## Misfit-strain shift of the Curie point in an epitaxial film

A (001) film of a cubic crystal is held by its substrate at an in-plane strain $u$. Electrostriction couples this strain to the square of the polarization and so displaces the temperature at which the nonpolar state becomes unstable. The displacement differs for polarization normal to the film and polarization in its plane. Both follow from a Landau expansion and the boundary conditions of the film.

### Premises and conventions

Axes 1 and 2 lie in the film along the cube edges, and axis 3 is the film normal. Stresses $\sigma_i$ and strains $S_i$ carry Voigt indices $i=1,\dots,6$, with engineering shear strains, and tension is positive.

1. **Order parameter.** The uniform polarization $\mathbf P=(P_1,P_2,P_3)$ is the sole order parameter. The nonpolar crystal is cubic, with point group $m\bar3m$.
2. **Reference state.** Strains are measured from the stress-free nonpolar crystal, whose lattice constant is $a_f$.
3. **Misfit.** The film is coherent with a rigid substrate that has a square surface net of spacing $a_s$. Hence
$$S_1=S_2=u=\frac{a_s-a_f}{a_f},\qquad S_6=0 ,$$
and $u$ is taken as independent of temperature.
4. **Free top surface.** No traction acts on the top surface, and the electrodes exert none. Since the film is uniform, $\sigma_3=\sigma_4=\sigma_5=0$ throughout it.
5. **Ideal short-circuited electrodes.** The potential difference across the film is zero and the field is uniform, so $E_3=0$. The tangential field vanishes in an ideal conductor and is continuous at its surface, so $E_1=E_2=0$.
6. **Curie–Weiss law.** The stress-free crystal has the susceptibility $\chi=C/(T-\theta)$ for $T>\theta$, defined by $P=\varepsilon_0\chi E$, with Curie constant $C$ and Curie–Weiss temperature $\theta$. Over the whole temperature range considered, the coefficient $\alpha$ introduced below is linear in $T$, and the coefficients $s_{ij}$ and $Q_{ij}$ are taken as independent of temperature.

The isothermal free-energy density $G(\mathbf P,\boldsymbol\sigma)$ has the differential

$$dG=\sum_i E_i\,dP_i-\sum_i S_i\,d\sigma_i .$$

To fourth order in $\mathbf P$, second order in stress and lowest order in their coupling, the symmetry $m\bar3m$ gives

$$
\begin{aligned}
G={}&\alpha\,(P_1^2+P_2^2+P_3^2)+W_4(\mathbf P)\\
&-\tfrac12 s_{11}(\sigma_1^2+\sigma_2^2+\sigma_3^2)-s_{12}(\sigma_1\sigma_2+\sigma_2\sigma_3+\sigma_3\sigma_1)-\tfrac12 s_{44}(\sigma_4^2+\sigma_5^2+\sigma_6^2)\\
&-\sigma_1q_1-\sigma_2q_2-\sigma_3q_3-Q_{44}(\sigma_4P_2P_3+\sigma_5P_1P_3+\sigma_6P_1P_2).
\end{aligned}
$$

Here $W_4$ is the quartic form of the stress-free crystal, $s_{ij}$ are the compliances at fixed polarization, $Q_{ij}$ are the electrostrictive coefficients, and

$$q_1=Q_{11}P_1^2+Q_{12}(P_2^2+P_3^2),$$

with $q_2$ and $q_3$ obtained by cyclic permutation.

At zero stress and small field, $E_i=\partial G/\partial P_i=2\alpha P_i$. Comparison with $P_i=\varepsilon_0\chi E_i$ fixes the convention for $\alpha$:

$$\alpha=\frac{1}{2\varepsilon_0\chi}=\frac{T-\theta}{2\varepsilon_0C}.$$

### The potential that the film minimises

The film has prescribed values of $S_1,S_2,S_6$ and of $\sigma_3,\sigma_4,\sigma_5$. A Legendre transformation in the first three pairs of variables gives

$$\tilde G=G+S_1\sigma_1+S_2\sigma_2+S_6\sigma_6 ,$$

$$d\tilde G=\sum_iE_i\,dP_i+\sigma_1dS_1+\sigma_2dS_2+\sigma_6dS_6-S_3d\sigma_3-S_4d\sigma_4-S_5d\sigma_5 .$$

With the mechanical variables prescribed, $d\tilde G=\sum_iE_i\,dP_i$. With $\mathbf E=0$, equilibrium states are therefore stationary points of $\tilde G(\mathbf P)$, and a stable state is a minimum.

### Stresses in the film

The relation $S_i=-\partial G/\partial\sigma_i$ and the boundary conditions give three equations:

$$
\begin{aligned}
u&=s_{11}\sigma_1+s_{12}\sigma_2+q_1,\\
u&=s_{12}\sigma_1+s_{11}\sigma_2+q_2,\\
0&=s_{44}\sigma_6+Q_{44}P_1P_2 .
\end{aligned}
$$

The first two separate when they are added and subtracted. From the definitions,

$$q_1+q_2=(Q_{11}+Q_{12})(P_1^2+P_2^2)+2Q_{12}P_3^2,\qquad q_1-q_2=(Q_{11}-Q_{12})(P_1^2-P_2^2).$$

Therefore

$$\sigma_1+\sigma_2=\frac{2u-(Q_{11}+Q_{12})(P_1^2+P_2^2)-2Q_{12}P_3^2}{s_{11}+s_{12}},$$

$$\sigma_1-\sigma_2=-\frac{(Q_{11}-Q_{12})(P_1^2-P_2^2)}{s_{11}-s_{12}},\qquad \sigma_6=-\frac{Q_{44}P_1P_2}{s_{44}} .$$

The denominators are positive in a mechanically stable crystal. The elastic energy density is $(s_{11}+s_{12})\sigma^2$ for $\sigma_1=\sigma_2=\sigma$, it is $(s_{11}-s_{12})\sigma^2$ for $\sigma_1=-\sigma_2=\sigma$, and it is $\tfrac12s_{44}\sigma_6^2$ for the shear. Each must be positive for nonzero stress.

### Elimination of the stresses

Multiply the three strain equations by $\sigma_1$, $\sigma_2$ and $\sigma_6$ and add them:

$$S_1\sigma_1+S_2\sigma_2+S_6\sigma_6=s_{11}(\sigma_1^2+\sigma_2^2)+2s_{12}\sigma_1\sigma_2+s_{44}\sigma_6^2+\sigma_1q_1+\sigma_2q_2+Q_{44}\sigma_6P_1P_2 .$$

When this sum is added to $G$, the coupling terms cancel and half of the quadratic stress terms remain:

$$\tilde G=\alpha(P_1^2+P_2^2+P_3^2)+W_4+\tfrac12s_{11}(\sigma_1^2+\sigma_2^2)+s_{12}\sigma_1\sigma_2+\tfrac12s_{44}\sigma_6^2 .$$

The terms in $\sigma_1$ and $\sigma_2$ can be written with their sum and difference:

$$\tfrac12s_{11}(\sigma_1^2+\sigma_2^2)+s_{12}\sigma_1\sigma_2=\tfrac14(s_{11}+s_{12})(\sigma_1+\sigma_2)^2+\tfrac14(s_{11}-s_{12})(\sigma_1-\sigma_2)^2 .$$

Insertion of the stresses yields

$$
\begin{aligned}
\tilde G={}&\alpha(P_1^2+P_2^2+P_3^2)+W_4(\mathbf P)\\
&+\frac{\left[2u-(Q_{11}+Q_{12})(P_1^2+P_2^2)-2Q_{12}P_3^2\right]^2}{4(s_{11}+s_{12})}\\
&+\frac{(Q_{11}-Q_{12})^2(P_1^2-P_2^2)^2}{4(s_{11}-s_{12})}+\frac{Q_{44}^2P_1^2P_2^2}{2s_{44}} .
\end{aligned}
$$

In the squared bracket, the product of $2u$ with the polarization terms is quadratic in $\mathbf P$. The square of the polarization terms is quartic. Collecting orders gives

$$\tilde G=\frac{u^2}{s_{11}+s_{12}}+a_1(P_1^2+P_2^2)+a_3P_3^2+\tilde W_4(\mathbf P),$$

$$a_1=\alpha-\frac{(Q_{11}+Q_{12})u}{s_{11}+s_{12}},\qquad a_3=\alpha-\frac{2Q_{12}u}{s_{11}+s_{12}} .$$

The form $\tilde W_4$ contains $W_4$ and the quartic elastic terms.

### The instability temperatures

At $\mathbf P=0$ the matrix of second derivatives of $\tilde G$ is diagonal, with entries $2a_1,2a_1,2a_3$. The nonpolar state is a local minimum when $a_1$ and $a_3$ are positive, and it is unstable when either is negative. Let $T_1$ and $T_3$ be the temperatures at which $a_1$ and $a_3$ vanish. Substitution of $\alpha=(T-\theta)/(2\varepsilon_0C)$ gives

$$\boxed{T_3-\theta=\frac{4\varepsilon_0C\,Q_{12}\,u}{s_{11}+s_{12}}}\qquad\text{(out-of-plane polarization)},$$

$$\boxed{T_1-\theta=\frac{2\varepsilon_0C\,(Q_{11}+Q_{12})\,u}{s_{11}+s_{12}}}\qquad\text{(in-plane polarization)}.$$

**Sign of the shifts.** Since $s_{11}+s_{12}>0$, the sign of each shift is that of $Q_{12}u$ or $(Q_{11}+Q_{12})u$. For $Q_{12}<0$ and $Q_{11}+Q_{12}>0$, tension lowers $T_3$ and raises $T_1$, while compression does the reverse. The separation of the two temperatures is

$$T_1-T_3=\frac{2\varepsilon_0C(Q_{11}-Q_{12})u}{s_{11}+s_{12}} .$$

For $Q_{11}>Q_{12}$, the in-plane instability is therefore met first on cooling under tension, and the out-of-plane instability is met first under compression.

**Relation to a prescribed stress.** In the nonpolar film, $\sigma_1=\sigma_2=\sigma_0=u/(s_{11}+s_{12})$. If a free crystal is loaded with this constant biaxial stress, the quadratic coefficients of $G$ are $\alpha-(Q_{11}+Q_{12})\sigma_0$ in the plane and $\alpha-2Q_{12}\sigma_0$ along the normal. These equal $a_1$ and $a_3$. Prescribed strain and prescribed stress thus give the same instability temperatures, and they differ in the quartic terms.

**Relation to the phase transition.** Suppose that $W_4(\mathbf P)>0$ for every nonzero $\mathbf P$. The quartic elastic terms are

$$\frac{\left[(Q_{11}+Q_{12})(P_1^2+P_2^2)+2Q_{12}P_3^2\right]^2}{4(s_{11}+s_{12})}+\frac{(Q_{11}-Q_{12})^2(P_1^2-P_2^2)^2}{4(s_{11}-s_{12})}+\frac{Q_{44}^2P_1^2P_2^2}{2s_{44}}\ge 0,$$

so $\tilde W_4$ is positive as well. When $a_1\ge0$ and $a_3\ge0$, the state $\mathbf P=0$ is then the global minimum of $\tilde G$. When either coefficient is negative, it is no minimum. Within the fourth-order expansion, the film becomes polar at the larger of $T_1$ and $T_3$. Without the condition on $W_4$, the two temperatures retain their meaning as limits of local stability.

**Dielectric response.** Above both temperatures, a small field along the normal gives $E_3=2a_3P_3$. The corresponding susceptibility is

$$\chi_{33}=\frac{1}{2\varepsilon_0a_3}=\frac{C}{T-T_3} .$$

The misfit changes the Curie–Weiss temperature of this response and leaves the Curie constant unchanged.

### Illustration: SrTiO₃ under tension on DyScO₃

The substrate is represented by a square net with an assumed spacing $a_s=$ 3.95 Å. For SrTiO₃ the compiled lattice constant is $a_f=$ 3.905 Å (Zhang 2017). The misfit strain is

$$u=\frac{a_s}{a_f}-1,$$

which equals 0.0115.

**Curie constant.** The compiled static dielectric constant at room temperature is $\varepsilon_r=$ 310 (Hong 2013). Room temperature is assigned the assumed value $T_r=$ 300 K, and the Curie–Weiss temperature has the assumed value $\theta=$ 30 K. Since $\chi=\varepsilon_r-1$,

$$C=(\varepsilon_r-1)(T_r-\theta),$$

which gives 83430 K.

**Compliance.** Under a pressure $p$ at $\mathbf P=0$, each normal strain is $-(s_{11}+2s_{12})p$. The relative volume change is three times this strain, so the bulk modulus is $B=1/[3(s_{11}+2s_{12})]$. With the ratio $\nu=-s_{12}/s_{11}$ for stress along a cube edge,

$$s_{11}=\frac{1}{3B(1-2\nu)},\qquad s_{11}+s_{12}=\frac{1-\nu}{3B(1-2\nu)} .$$

The compiled bulk modulus is $B=$ 172.1 GPa (Guennou 2010). With an assumed $\nu=$ 0.25, the sum $s_{11}+s_{12}$ is 2.91 TPa⁻¹. The biaxial stress in the nonpolar film is then $\sigma_0=$ 3.97 GPa.

**Temperatures.** The electrostrictive coefficients have the assumed values $Q_{11}=$ 0.05 m⁴ C⁻² and $Q_{12}=$ −0.01 m⁴ C⁻². The two boxed formulas give:

| Polarization | Shift from $\theta$ (K) | Zero of the quadratic coefficient (K) |
|---|---:|---:|
| in plane | 234 | 264 |
| out of plane | −117 | −87.2 |

The in-plane instability of the model lies above $\theta$ and below $T_r$. The out-of-plane coefficient vanishes at a negative value of $T$, so $a_3>0$ at every physical temperature, and the nonpolar film has no instability towards $P_3$. At $T_r$ the out-of-plane susceptibility is 215, compared with 309 in the stress-free crystal. These results belong to the model with the assumed parameters: tension moves its polar instability into the film plane and raises the instability temperature to 264 K.

The lines for $T_1$ and $T_3$ cross at $u=0$, where both temperatures equal $\theta$. They are plotted against the misfit strain from the two boxed formulas, with $\theta=$ 30 K, $C=$ 83430 K, $s_{11}+s_{12}=$ 2.91 TPa⁻¹, $Q_{11}=$ 0.05 m⁴ C⁻² and $Q_{12}=$ −0.01 m⁴ C⁻² held fixed. The upper line belongs to in-plane polarization under tension and to out-of-plane polarization under compression; where a line runs below $T=0$, the model has no corresponding instability at a physical temperature.

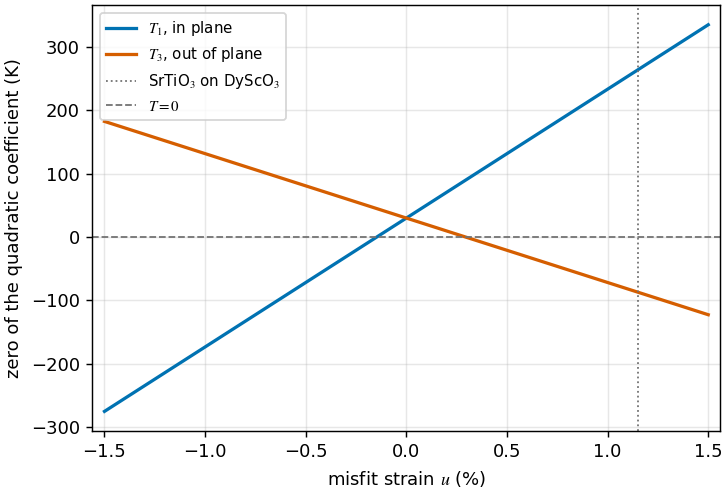

